Inferring the failure probability of a toggled bit from wrong-state counts

1. Device model and conventions

Model system: a magnetic tunnel junction whose free layer has two stable states, coded 0 and 1. A voltage pulse starts a precession that is intended to reverse the bit. A pulse that leaves the bit in its old state is a failure.

Premises:
– Each pulse fails with probability p, the same for both initial states.
– Failures of different pulses are independent.
– Preparation and read-out together invert the recorded result with probability r. This inversion is independent of the pulses and of the state, and r is the same in every series.
– Nothing else changes the bit.

Intended state after N pulses: the prepared state if N is even, the other state if N is odd. A record is wrong if it differs from the intended state. W_N is the model probability of a wrong record, w_N the measured fraction. A star marks an estimate. Unknowns: p and r.

2. Data

The values below are made for the exercise. Each trial prepares the bit anew, applies N pulses and reads once. Trials are independent, within a series and between series.

N = 0: M₀ = 10⁶ trials, w₀ = 0.01007
N = 1: M₁ = 10⁸ trials, w₁ = 0.49022
N = 2: M₂ = 10⁸ trials, w₂ = 0.49976

Fractions are rounded to a step η = 10⁻⁵.

Task: find r and p with their errors, test the independence of successive pulses, and find how many pulses per output bit a random-bit source needs.

3. Parity law

Give pulse j a sign σ_j: +1 if it toggles, −1 if it fails. Its mean is

⟨σ_j⟩ = (1 − p) − p = 1 − 2p ≡ λ.

Each failure shifts the bit by one reversal relative to the intended sequence. Two failures cancel. The stored state is therefore wrong when the number of failures is odd, which means σ₁σ₂…σ_N = −1.

Independence turns the mean of the product into the product of the means:

⟨σ₁σ₂…σ_N⟩ = λ^N.

The same mean equals P(even) − P(odd) = 1 − 2P(odd). Hence

P(odd) = [1 − (1 − 2p)^N]/2.

This is the probability that the stored state is wrong after N intended toggles.

Preparation and read-out add one more independent sign, with mean A = 1 − 2r. The recorded result obeys

1 − 2W_N = A λ^N.

Define the measured contrast D_N = 1 − 2w_N. The data give

D₀ = 0.97986, D₁ = 0.01956, D₂ = 4.8 × 10⁻⁴.

4. Inversion

Two unknowns need two series. Take N = 0 and N = 1:

A* = D₀, λ* = D₁/D₀.

In terms of the fractions:

r* = w₀,
p* = (1 − λ*)/2 = (w₁ − w₀)/(1 − 2w₀).

Values:

r* = 0.01007
λ* = 0.01996
p* = 0.49002

Reading w₁ itself as p would leave out r. The model gives W₁ = p + r − 2pr = p + rλ, so the shift is r*λ* = 2.0 × 10⁻⁴. Section 5 compares it with the standard error.

5. How data errors carry through

Counting error. The number of wrong records in M_N independent trials is binomial, so the variance of w_N is W_N(1 − W_N)/M_N. With w_N put in for W_N, the standard errors are

s_N = √[w_N(1 − w_N)/M_N],
s₀ = 1.0 × 10⁻⁴, s₁ = 5.0 × 10⁻⁵, s₂ = 5.0 × 10⁻⁵.

Sensitivities. Differentiate p* = (w₁ − w₀)/(1 − 2w₀):

∂p*/∂w₁ = 1/(1 − 2w₀) = 1/D₀,
∂p*/∂w₀ = −(1 − 2w₁)/(1 − 2w₀)² = −λ*/D₀.

The series are independent, so to first order in the errors

s_p² = (s₁² + λ*² s₀²)/D₀².

The error of w₀ enters multiplied by λ*. Result:

s_p = 5.1 × 10⁻⁵, s_r = s₀ = 1.0 × 10⁻⁴.

The shift r*λ* found in section 4 is 3.9 times s_p. Correcting for r therefore matters at this precision.

Both estimates use w₀, so they are correlated. Their covariance is (∂p*/∂w₀)s₀² = −λ*s₀²/D₀, and the correlation coefficient is

−λ*s₀/(D₀s_p) = −0.040.

Rounding error. Each fraction may be off by η/2. In the worst case the two contributions add:

|δp*| ≤ (η/2)(1 + |λ*|)/D₀ = 5.2 × 10⁻⁶

to first order. This is less than a fifth of s_p.

Distance from 1/2. The difference 1/2 − p* = λ*/2 amounts to 195 standard errors. The pulse toggles slightly more often than it fails, and the data resolve the difference.

Trials needed for that distinction: with A > 0, λ = 0 means zero contrast at N = 1. The standard error of D₁ is √[(1 − D₁²)/M]. For |D₁| to reach k standard errors,

M ≥ k²(1 − D₁²)/D₁².

With k = 5 and the measured D₁ this gives M ≥ 6.5 × 10⁴.

6. Why the second series does not replace the first

Suppose that N = 0 and N = 2 were the available series. Then λ² = D₂/D₀, and the sign of λ is lost. Two values of p fit:

p = [1 ∓ √(D₂/D₀)]/2 = 0.4889 or 0.5111.

An even N cannot tell p from 1 − p, because λ^N is the same for both. The positive D₁ selects the lower branch.

The plot below shows W_N against p for one and two pulses, with r held at r* = 0.01007. The line for N = 1 rises steadily, so each value of W₁ belongs to one p. The curve for N = 2 is symmetric about p = 1/2 and flat near its top, where p* lies.

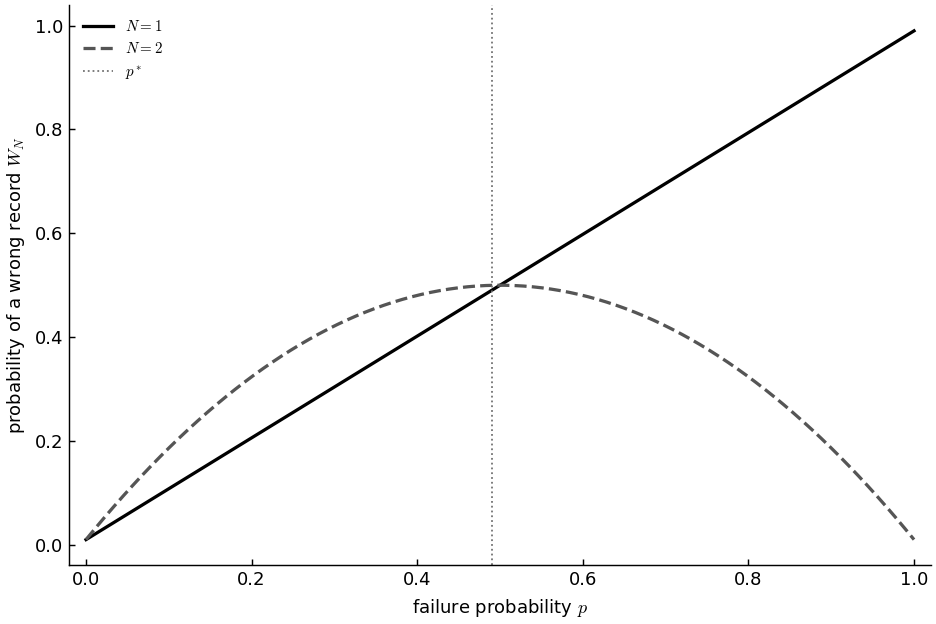

Precision is lost as well. From |λ| = √(D₂/D₀), first-order propagation gives

s_p(N = 2) = (|λ|/4) √[(2s₂/D₂)² + (2s₀/D₀)²] = 0.0012.

The lower branch agrees with p* within two of these standard errors.

General form: hold A fixed and use M trials at length N. The contrast changes with λ at the rate A N λ^(N−1), so

s_λ(N) = √(1 − A²λ^(2N)) / (√M A N |λ|^(N−1)).

For equal M, the ratio of the standard errors is

s_λ(2)/s_λ(1) = √[(1 − A²λ⁴)/(1 − A²λ²)] / (2|λ|) = 25

at the estimated parameters. One pulse per trial gives the smaller error here. The two-pulse series is kept for a different purpose: it tests a premise.

7. Test of independence

Drop the independence of the two successive pulses, but keep the mean λ for each. Let κ be the covariance of their signs:

⟨σ₁σ₂⟩ = λ² + κ.

Then D₂/D₀ estimates λ² + κ, while D₁/D₀ still estimates λ. Therefore

κ* = D₂/D₀ − (D₁/D₀)².

The standard error of D_N is 2s_N. The derivatives of κ* are

∂κ*/∂D₂ = 1/D₀,
∂κ*/∂D₁ = −2λ*/D₀,
∂κ*/∂D₀ = (2λ*² − D₂/D₀)/D₀.

Adding the independent contributions in quadrature:

s_κ = (2/D₀) √[s₂² + 4λ*² s₁² + (2λ*² − D₂/D₀)² s₀²].

Values:

κ* = 9.1 × 10⁻⁵, s_κ = 1.0 × 10⁻⁴.

The estimate lies within one standard error of zero. The data are compatible with independent successive pulses; they do not prove that κ vanishes. Rounding can move κ* by at most

(η/D₀)(1 + 2|λ*| + |2λ*² − D₂/D₀|) = 1.1 × 10⁻⁵

to first order, less than a fifth of s_κ.

8. Consequence for a random-bit source

Let the source apply N pulses between successive output bits, without a new preparation. A predictor knows the stored state before these pulses. For λ > 0 the more probable state afterwards is the intended one. By the parity law, the best guess is right with probability

1 − P(odd) = 1/2 + λ^N/2.

The predictable excess over 1/2 is b_N = λ^N/2. It concerns the stored bit, so r does not enter.

Requirement: b_N ≤ b, with b = 10⁻⁶ set for the exercise. Take logarithms. Since 0 < λ < 1, ln λ is negative and the inequality turns round:

N ≥ ln(2b)/ln λ = 3.35.

The smallest whole number is N = 4. It gives

b_N = 7.9 × 10⁻⁸.

One pulse fewer gives 4.0 × 10⁻⁶, which misses the requirement.

Error of the prediction: since s_λ = 2s_p, first-order propagation gives

s_b/b_N = N s_λ/λ* = 2.0 %.

The relative error grows in proportion to N. Moving λ* up or down by three standard errors leaves the required N unchanged.

Dependence on the premise: b_N uses independence of all N pulses, whereas section 7 tests one pair. A weaker premise can be examined with the same data. Group the N = 4 pulses into two pairs. Allow correlation within a pair, none between pairs, and give each pair the sign mean g = λ² + κ. The excess becomes g²/2.

The estimate g* = D₂/D₀ has standard error

s_g = (2/D₀) √[s₂² + (D₂/D₀)² s₀²] = 1.0 × 10⁻⁴.

Inserting g* + 2s_g gives an excess of 2.4 × 10⁻⁷, still below b. Under this weaker premise the choice of N stands at that level. Correlations between pairs are not constrained by the three series.

9. Answer

p = 0.49002 ± 5.1 × 10⁻⁵
r = 0.01007 ± 1.0 × 10⁻⁴
κ = 9.1 × 10⁻⁵ ± 1.0 × 10⁻⁴
Pulses per output bit for an excess of at most 10⁻⁶: 4

The ± values are one standard error from counting. The values of p and r rest on the premises of section 1; the value of κ replaces the independence of the two pulses by equal sign means.